Amina and Mateo want to run a 5.2 nm oxide at 2.9 V for ten years. They have a month of oven time at 373 K for one more stress test and must choose its voltage. The four lifetime models below were fitted to the same three stress points, which were themselves generated with the $E$ model, so the plot can help plan a test but can't say which law a real oxide obeys.

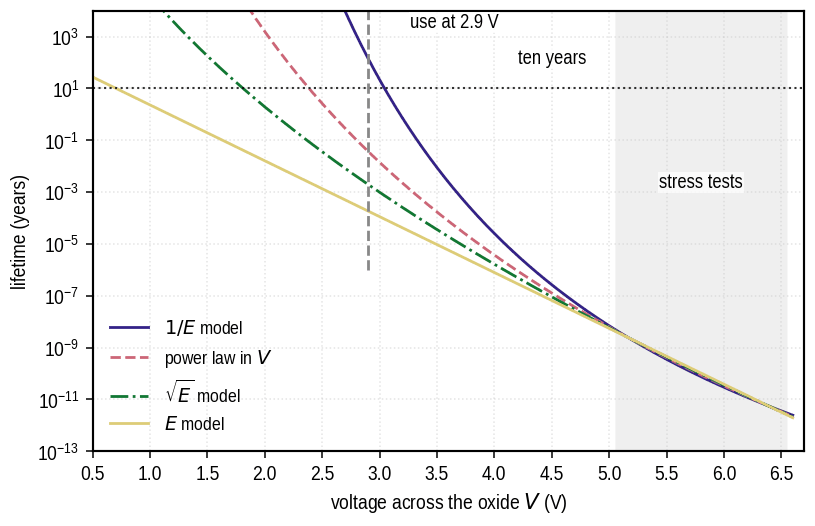

**Mateo:** This shows that testing can't help us. Wherever breakdown is fast enough to measure, the four curves coincide.

**Amina:** I read it the other way: one well-placed test could decide about 2.9 V. Only one curve clears the dotted line there. We just have to test that curve.

**Mateo:** At 2.9 V, where they're decades apart? We'd wait forever.

**Amina:** No, at 4.5 V, just left of the grey band. Look at the gap between the top and bottom curves.

**Mateo:** About $3\times10^{-7}$ years against $7\times10^{-8}$. A factor of four, but those are seconds!

**Amina:** Seconds for the product, which has a large area, a tiny allowed failure fraction and a cooler life. To get the time at which 63% of our test samples have failed, divide by $5.9\times10^{-6}$.

**Mateo:** Then the bottom curve gives $7\times10^{-8}/5.9\times10^{-6} \approx 0.012$ years, about four days. The top one gives between two and three weeks. Both fit into the month. Why not go to 4.0 V, where the gap is wider?

**Amina:** Follow the top curve from 4.5 to 4.0 V and count the decades it climbs.

**Mateo:** Two. Weeks become years. And at 5.0 V the curves have nearly merged. All right, 4.5 V.

**Amina:** With plenty of samples, though: the second-highest curve is only a factor of two below the top one. If the failures come in four days, we give up 2.9 V.

Timing: the calculation behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
